# Margin comments on the Rayleigh–Rice relation: what "first order in height" leaves out

**Beside the formula.** The relation under comment is

$$
B_1=\frac{16\pi^2}{\lambda^4}\cos\theta_i\cos\theta_s\,Q\,S(f_x,f_y),
$$

$$
f_x=\frac{\sin\theta_s\cos\phi_s-\sin\theta_i}{\lambda},\qquad f_y=\frac{\sin\theta_s\sin\phi_s}{\lambda}.
$$

Here the BRDF is the scattered power per solid angle, divided by the incident power and by $\cos\theta_s$. The height $h$ has zero mean, variance $\sigma^2$ and autocorrelation $C(\mathbf r)=\langle h(\mathbf x)h(\mathbf x+\mathbf r)\rangle$. Its two-sided spectrum is

$$
S(\mathbf f)=\int C(\mathbf r)\,e^{-2\pi i\mathbf f\cdot\mathbf r}\,d^2r,\qquad \int S\,d^2f=\sigma^2 .
$$

The assumption examined is the truncation of the scattered field at first order in $h$.

**Beside "to first order": a case in which the next order can be written down.** Take normal incidence from vacuum, scattering close to the specular direction, and gentle slopes. The premises are then:

- each surface element reflects like a horizontal plane at its own height;
- $\cos\theta_s$ is set to 1;
- light from the front face alone is collected;
- $h$ is a stationary Gaussian process.

With time factor $e^{-i\omega t}$ and $z$ pointing out of the substrate, the incident wave is $e^{-ikz}$, where $k=2\pi/\lambda$. An element at height $h$ returns $r\,e^{-2ikh}e^{ikz}$, with $r$ the Fresnel amplitude. Write $q=2k=4\pi/\lambda$ and $\mathcal R=|r|^2$. For a uniformly lit area $A$, Parseval's theorem gives the power fraction per unit area of frequency space as $\mathcal R W$, with

$$
W(\mathbf f)=\frac1A\left\langle\left|\int_A e^{-iqh(\mathbf x)}e^{-2\pi i\mathbf f\cdot\mathbf x}\,d^2x\right|^2\right\rangle .
$$

Since $d^2f=d\Omega/\lambda^2$ at these angles, the BRDF is $\mathcal R W/\lambda^2$.

**Where the assumption enters.** It enters when the exponential is cut after its second term:

$$
e^{-iqh}=1-iqh-\tfrac12q^2h^2+\tfrac{i}{6}q^3h^3+\dots
$$

The 1 gives the specular beam. The linear term gives $W=q^2S$ for large $A$, hence a BRDF of $16\pi^2\mathcal R S/\lambda^4$. This is $B_1$ in the same limit. For s-polarised light in and out, in the plane of incidence and for refractive index $n$, the polarisation factor there becomes

$$
Q=\left[\frac{n^2-1}{(1+n)(1+n)}\right]^2=\left(\frac{n-1}{n+1}\right)^2=\mathcal R .
$$

**Beside "the next term": why squaring the $h^2$ term is not enough.** Power is quadratic in the field. Its third-order terms contain odd moments of $h$, which vanish for a Gaussian process. At fourth order, two kinds of product depend on the separation $\mathbf r$. With $h=h(\mathbf x)$ and $h'=h(\mathbf x+\mathbf r)$ they are:

- second order times second order: $\tfrac14q^4\langle h^2h'^2\rangle=\tfrac14q^4(\sigma^4+2C^2)$;
- first order times third order, counted twice: $-\tfrac13q^4\langle hh'^3\rangle=-q^4\sigma^2C$.

The constant $\sigma^4$ belongs to the specular beam, as does the product of zeroth and fourth order. Keeping the square of the $h^2$ term alone would lose the negative contribution, although it has the same order.

The full Gaussian average confirms the count:

$$
\left\langle e^{-iq(h-h')}\right\rangle=e^{-q^2(\sigma^2-C)},
$$

whose $q^4$ term is $\tfrac12q^4(\sigma^2-C)^2$.

**The first correction.** The transform of $C^2$ is the self-convolution

$$
S_2(\mathbf f)=\int S(\mathbf f')\,S(\mathbf f-\mathbf f')\,d^2f' .
$$

With $g=q^2\sigma^2=(4\pi\sigma/\lambda)^2$, the diffuse BRDF is therefore $B=B_1(1+\Delta)$, where to this order

$$
\boxed{\;\Delta(\mathbf f)=g\left[-1+\frac{S_2(\mathbf f)}{2\sigma^2S(\mathbf f)}\right]\;}
$$

The first part removes light from single scattering. The second adds light that two surface frequencies $\mathbf f'$ and $\mathbf f-\mathbf f'$ deflect together. The refractive index cancels from $\Delta$, because $\mathcal R$ multiplies every order alike.

**Beside "small roughness": the spectrum's shape matters too.** Take the model autocorrelation $C=\sigma^2(1+r/\ell)e^{-r/\ell}$ and let $s=2\pi f\ell$. The two transforms are

$$
S=\frac{6\pi\sigma^2\ell^2}{(1+s^2)^{5/2}},\qquad
S_2=\frac{12\pi\sigma^4\ell^2(24+s^2)}{(4+s^2)^{7/2}},
$$

so that

$$
\frac{\Delta}{g}=D(s)=-1+\frac{(24+s^2)(1+s^2)^{5/2}}{(4+s^2)^{7/2}} .
$$

At $s\to0$ this is $-13/16$. Its course follows from

$$
\frac{d}{ds}\ln(1+D)=\frac{5s\,(64-5s^2)}{(24+s^2)(1+s^2)(4+s^2)} .
$$

Thus $D$ rises through zero to a maximum at $s^2=64/5$, then falls back towards zero. In the far tail $S_2\to2\sigma^2S$, and the gain cancels the loss. The maximum is 0.340, smaller in magnitude than $13/16$, so $|\Delta|\le 13g/16$ at every frequency of this model.

$\Delta/g$ is plotted against $s=2\pi f\ell$ for this model autocorrelation; in these scaled variables the curve needs no particular $\sigma$, $\ell$ or $\lambda$. It leaves the plateau at $-13/16$, crosses zero at $s=$ 1.82 and peaks at $s=$ 3.58, beyond which the gain dies away.

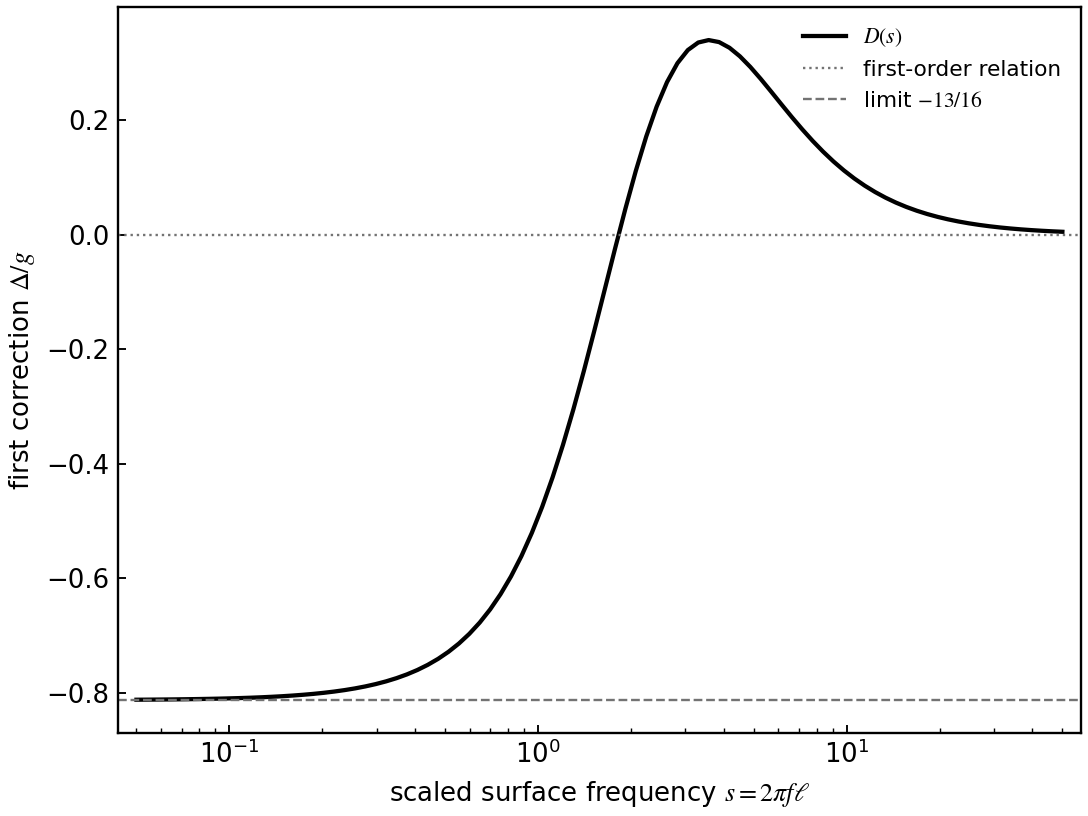

**The size for the mask substrate.** The wavelength is 266 nm. For a model of the polished fused-silica face, assume $\sigma=$ 0.3 nm and $\ell=$ 2000 nm. Then $g=$ 2.01 × 10⁻⁴. Scattering angles follow from $s=(2\pi\ell/\lambda)\sin\theta_s$.

| Place in the scatter pattern | $\theta_s$ in degrees | $\Delta/g$ | $\Delta$ |
|---|---:|---:|---:|
| Diffuse limit towards specular | 0 | $-13/16$ | −1.63 × 10⁻⁴ |
| Change of sign | 2.21 | 0 | 0 |
| Largest gain | 4.34 | 0.340 | 6.82 × 10⁻⁵ |

The first-order relation thus overstates the diffuse light nearest the specular beam and understates it beyond the change of sign. For this model surface the largest relative change is 0.0163 %.

**Beside "invert for $S$".** Dividing a measured BRDF by the first-order prefactor returns $S(1+\Delta)$, not $S$. Integrating over all frequencies, with $\int S_2\,d^2f=\sigma^4$, gives

$$
\int S(1+\Delta)\,d^2f=\sigma^2\left(1-\frac g2\right).
$$

The inferred rms height is therefore low by the fraction $g/4$ to this order, here 5.02 × 10⁻⁵. This integral does not depend on the spectrum's shape. It also agrees with the power balance: the specular beam keeps the fraction $e^{-g}$ of the reflected power, leaving $1-e^{-g}=g-g^2/2+\dots$ for the diffuse light.

**A roughness limit from the same correction.** For a tolerance $\eta$ on the BRDF at all frequencies, the model requires $13g/16\le\eta$, or

$$
\sigma\le\frac{\lambda}{4\pi}\sqrt{\frac{16\eta}{13}} .
$$

With $\eta=$ 1 % at this wavelength, the first correction stays within tolerance up to $\sigma=$ 2.35 nm.